## Question

The electrons of an n-doped CdMnTe quantum well are spin-polarised by a static Zeeman splitting. Raman scattering transfers an in-plane wavevector $q$ to them and flips a spin. How does the frequency of the collective spin-flip wave depend on $q$ in Landau's Fermi-liquid theory? What do collisions change, and when does the wave stay clear of the single-particle spin-flip continuum?

## Answer

For small $q$ the wave follows
$$\boxed{\;\omega=\omega_L-\frac{iD_0q^2}{1+i\lambda\omega_L\tau_D}\;},\qquad D_0=\tfrac12 v_F^2(1+F_0^a)\tau_D,\qquad \lambda=\frac1{1+F_0^a}-\frac1{1+F_1^a},$$
with time dependence $e^{-i\omega t}$. Without collisions this becomes
$$\omega=\omega_L-\frac{v_F^2(1+F_0^a)}{2\lambda\omega_L}\,q^2 .$$
The derivation follows.

### Premises and conventions

1. The electrons form a degenerate, isotropic two-dimensional Fermi liquid with quasiparticle velocity $v_F$. The density of states per area, $N_0$, counts both spins.
2. The magnetic field lies in the plane of a thin well, and its orbital effect is neglected, as is spin-orbit coupling. The Mn spins are held static and uniform. Field and Mn spins together give the bare splitting $Z=\hbar\omega_L>0$.
3. The splitting is small compared with the Fermi energy and $q\ll k_F$, so I keep the lowest order in both.
4. The spin-antisymmetric interaction $f^a$ depends on the angle between two momenta on the Fermi circle. With $F^a=N_0f^a$ and $\langle\cdot\rangle$ the angular average, $F_l^a=\langle F^a(\theta)\cos l\theta\rangle$. I write $A_l=1+F_l^a$ and take $A_l>0$.
5. Collisions conserve spin and relax the anisotropic part of the deviation defined in step 3 at the rate $1/\tau_D$.

### Step 1: the equilibrium splitting

Write the distribution and the quasiparticle energy as matrices in spin space, with Pauli matrices $\boldsymbol\tau$:
$$\hat n_p=f_p+\boldsymbol\sigma_p\cdot\boldsymbol\tau,\qquad \hat\varepsilon_p=\varepsilon_p+\mathbf h_p\cdot\boldsymbol\tau,\qquad \mathbf h_p=\tfrac12\hbar\omega_L\hat{\mathbf z}+2\sum_{p'}f^a_{pp'}\boldsymbol\sigma_{p'} .$$
The sum runs over momenta per unit area, and the factor 2 comes from the spin trace.

In equilibrium $\mathbf h=h_0\hat{\mathbf z}$. Let $n(\varepsilon)$ be the Fermi function and $n'$ its derivative. The two spin states have energies $\varepsilon\pm h_0$, so
$$\sigma^0_p=\tfrac12\left[n(\varepsilon_p+h_0)-n(\varepsilon_p-h_0)\right]\simeq n'(\varepsilon_p)\,h_0 .$$
Since $2\sum_p(-n')=N_0$, the interaction contributes $-F_0^ah_0$. Hence $h_0=\tfrac12\hbar\omega_L-F_0^ah_0$, and the frequency for flipping one quasiparticle spin at fixed momentum is
$$\Omega^*=\frac{2h_0}{\hbar}=\frac{\omega_L}{1+F_0^a}.$$

### Step 2: linearising the kinetic equation

The matrix form of Landau's equation is
$$\partial_t\hat n+\frac i\hbar[\hat\varepsilon,\hat n]+\tfrac12\{\partial_{\mathbf p}\hat\varepsilon,\nabla\hat n\}-\tfrac12\{\nabla\hat\varepsilon,\partial_{\mathbf p}\hat n\}=\hat I ,$$
where the anticommutators include the scalar product of the two gradients.

The identity $[\mathbf h\cdot\boldsymbol\tau,\boldsymbol\sigma\cdot\boldsymbol\tau]=2i(\mathbf h\times\boldsymbol\sigma)\cdot\boldsymbol\tau$ turns the commutator into precession. Now add small transverse parts $\delta\boldsymbol\sigma$ and $\delta\mathbf h$, both perpendicular to $\hat{\mathbf z}$. Two simplifications follow:

- Products such as $\delta\mathbf h\cdot\boldsymbol\sigma^0$ vanish, so the scalar part $f_p$ is unchanged to first order. The wave carries no charge density, and no electrostatic field enters. The equation is that of a neutral liquid.
- The scalar equilibrium distribution gives $\partial_{\mathbf p}f=n'\mathbf v$, so the last term on the left becomes $-n'\mathbf v\cdot\nabla\delta\mathbf h$.

The linear equation is therefore
$$\partial_t\delta\boldsymbol\sigma=\frac2\hbar\left(h_0\hat{\mathbf z}\times\delta\boldsymbol\sigma+\delta\mathbf h\times\sigma^0\hat{\mathbf z}\right)-\mathbf v\cdot\nabla\left(\delta\boldsymbol\sigma-n'\delta\mathbf h\right)+\mathbf I .$$
Take the component $\delta\sigma_-=\delta\sigma_x-i\delta\sigma_y$. The first cross product gives $-ih_0\delta\sigma_-$ and the second gives $+i\sigma^0\delta h_-$. Inserting $\sigma^0=n'h_0$,
$$\partial_t\delta\sigma_-=-(i\Omega^*+\mathbf v\cdot\nabla)\left(\delta\sigma_--n'\delta h_-\right)+I_- .$$
Precession and streaming thus act on the same combination.

### Step 3: an equation on the Fermi circle

Set $\delta\sigma_-=-n'(\varepsilon_p)\,\nu(\theta)\,e^{i(\mathbf q\cdot\mathbf r-\omega t)}$, with $\theta$ the angle between $\mathbf v$ and $\mathbf q$. The amplitude of $\delta h_-$ is then $\langle F^a(\theta-\theta')\nu(\theta')\rangle_{\theta'}$. Define
$$g(\theta)=\nu(\theta)+\langle F^a(\theta-\theta')\nu(\theta')\rangle_{\theta'} .$$
Premise 5 now reads $I_-\to-(g-\langle g\rangle)/\tau_D$ for the amplitude, and with $x=qv_F$
$$\omega\nu=(\Omega^*+x\cos\theta)\,g-\frac i{\tau_D}\left(g-\langle g\rangle\right).$$
Expand $\nu=\nu_0+\nu_1\cos\theta+\nu_2\cos2\theta+\dots$, which gives $g_l=A_l\nu_l$. The $\cos\theta$ factor couples neighbouring harmonics:
$$(\omega-\omega_L)\nu_0=\tfrac12xA_1\nu_1,$$
$$\left(\omega-\Omega^*A_1+\frac{iA_1}{\tau_D}\right)\nu_1=x\left(A_0\nu_0+\tfrac12A_2\nu_2\right).$$
The first line uses $\Omega^*A_0=\omega_L$. At $q=0$ the uniform mode therefore has frequency $\omega_L$: the interaction cancels out of it, and the collisions of premise 5 do not damp it.

### Step 4: the dispersion to order $q^2$

Follow the mode that starts at $\omega_L$ with $\nu_0\neq0$. Assume that $\omega_L-\Omega^*A_l+iA_l/\tau_D\neq0$ for $l\ge1$; without collisions this means $F_l^a\neq F_0^a$. Then $\nu_1$ is of order $q$ and $\nu_2$ of order $q^2$, so $\nu_2$ changes $\omega$ at order $q^4$ and drops out here. Replacing $\omega$ by $\omega_L$ in the second equation,
$$\omega-\omega_L=\frac{x^2}{2}\,\frac{A_0A_1}{\omega_L-\omega_LA_1/A_0+iA_1/\tau_D}.$$
Divide numerator and denominator by $A_1$. Since $1/A_1-1/A_0=-\lambda$,
$$\omega-\omega_L=\frac{x^2}{2}\,\frac{A_0}{-\lambda\omega_L+i/\tau_D}=-\frac{iD_0q^2}{1+i\lambda\omega_L\tau_D},$$
which is the boxed result. Its real and imaginary parts are
$$\operatorname{Re}\omega=\omega_L-\frac{D_0q^2\,\lambda\omega_L\tau_D}{1+(\lambda\omega_L\tau_D)^2},\qquad \Gamma=-\operatorname{Im}\omega=\frac{D_0q^2}{1+(\lambda\omega_L\tau_D)^2}.$$
The amplitude decays as $e^{-\Gamma t}$. For $\lambda\omega_L\tau_D\to0$ the damping is spin diffusion, $\Gamma=D_0q^2$. For $\tau_D\to\infty$ the damping vanishes and the collisionless formula remains. It bends downwards when $\lambda>0$.

In three dimensions $\langle\cos^2\theta\rangle=1/3$ replaces $1/2$. With the Legendre convention $F^a=\sum_lF_l^aP_l$, $F_1^a/3$ also replaces $F_1^a$ in $\lambda$.

### Step 5: the wave and the continuum

Without collisions, a quasiparticle at angle $\theta$ can flip its spin at $\omega=\Omega^*+x\cos\theta$. These frequencies fill the continuum
$$\frac{\omega_L}{1+F_0^a}-qv_F\le\omega\le\frac{\omega_L}{1+F_0^a}+qv_F .$$
To follow the wave beyond order $q^2$, take a model with $-1<F_0^a<0$ and $F_l^a=0$ for $l\ge1$. Then $\lambda=-F_0^a/(1+F_0^a)>0$ and $\nu=g-F_0^a\nu_0$, so
$$(\omega-\Omega^*-x\cos\theta)\,g=\omega F_0^a\nu_0 .$$
Below the continuum the bracket has no zero. Divide by it, average, and use $\langle g\rangle=A_0\nu_0$:
$$1=\lambda\omega\left\langle\frac1{\Omega^*-\omega+x\cos\theta}\right\rangle=\frac{\lambda\omega}{\sqrt{(\Omega^*-\omega)^2-x^2}} .$$
Squaring gives a quadratic equation for $\omega$. The root that starts at $\omega_L$ is
$$\omega=\frac{\Omega^{*2}-x^2}{\Omega^*+\sqrt{\lambda^2\Omega^{*2}+(1-\lambda^2)x^2}} .$$
Let $R$ be the expression under this root. Then $R-x^2=\lambda^2(\Omega^{*2}-x^2)$, which is positive for $x<\Omega^*$. Hence $\sqrt R>x$ and $0<\omega<\Omega^*-x$. In this model the wave stays below the continuum, undamped, for $0\le qv_F<\Omega^*$. It reaches the edge at $qv_F=\Omega^*$, where both frequencies are zero. Expanding the root to order $x^2$ returns the collisionless formula of step 4.

The plot below shows this root, the collisionless $q^2$ formula and the lower edge of the continuum for an assumed $F_0^a=$ −0.3, with $F_l^a=0$ for $l\ge1$. The wave bends downwards and stays below the edge until the two meet at zero frequency. The $q^2$ formula follows the wave at small $q$ and then falls increasingly below it.

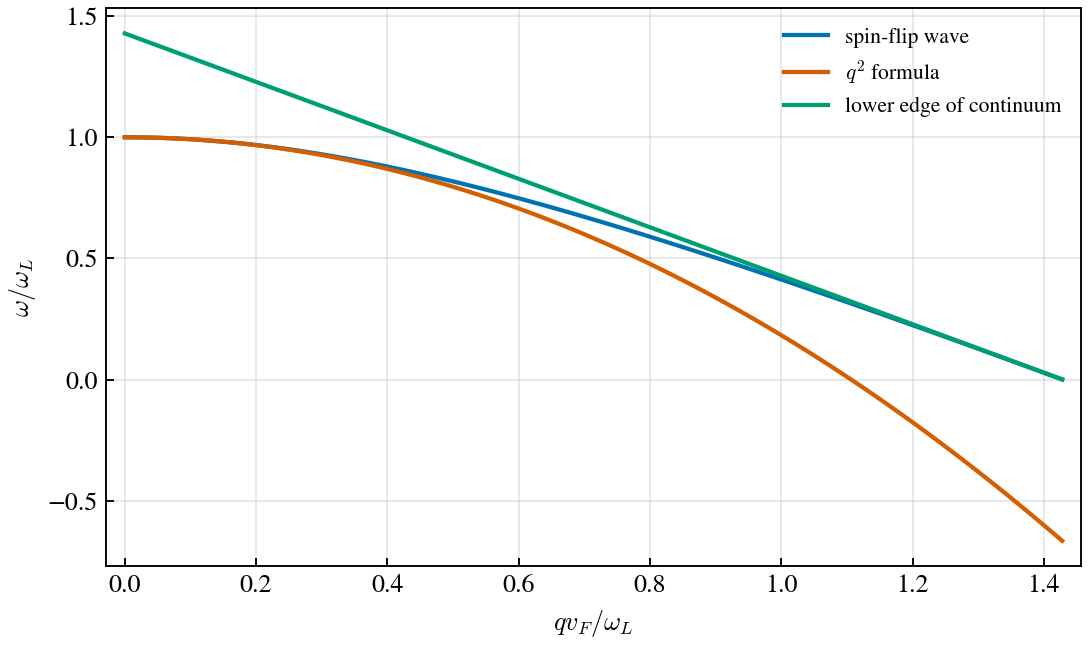

### Numerical illustration: a Raman spin-flip wave

Consider a model CdMnTe quantum well with these assumed parameters:

| Assumed parameter | Value |
|---|---|
| sheet density $n_s$ | 3 × 10¹¹ cm⁻² |
| quasiparticle mass $m^*$ | 0.1 electron masses |
| bare splitting $Z$ | 1 meV |
| $F_0^a$, with $F_l^a=0$ for $l\ge1$ | −0.3 |
| relaxation time $\tau_D$ | 10 ps |

Light of vacuum wavelength $\lambda_0=$ 770 nm arrives at $\alpha=$ 8° to the normal and is collected in exact backscattering. Taking the same wavelength for both beams, conservation of in-plane momentum gives
$$q=\frac{4\pi}{\lambda_0}\sin\alpha,$$
which is 2.27 µm⁻¹.

For two spin states and one valley, $k_F=\sqrt{2\pi n_s}$ and $v_F=\hbar k_F/m^*$. This gives $\hbar qv_F=$ 0.238 meV. The two ratios treated as small are $q/k_F=$ 0.0165 and $\hbar\Omega^*/(2E_F)=$ 0.0995, where $E_F=\hbar^2k_F^2/(2m^*)$.

The interaction raises the single-particle splitting to $\hbar\Omega^*=$ 1.43 meV and gives $\lambda=$ 0.429. Without collisions:

- The $q^2$ formula lowers the wave by 46.1 µeV, to $\hbar\omega=$ 0.9539 meV.
- The closed formula of step 5 lowers it by 44.8 µeV, to 0.9552 meV.
- The lower edge of the continuum lies at 1.191 meV, above the wave.

With collisions, $\lambda\omega_L\tau_D=$ 6.51. The boxed formula then gives a spin-flip wave at a Raman shift of **0.9550 meV**, with damping $\hbar\Gamma=$ **6.92 µeV**.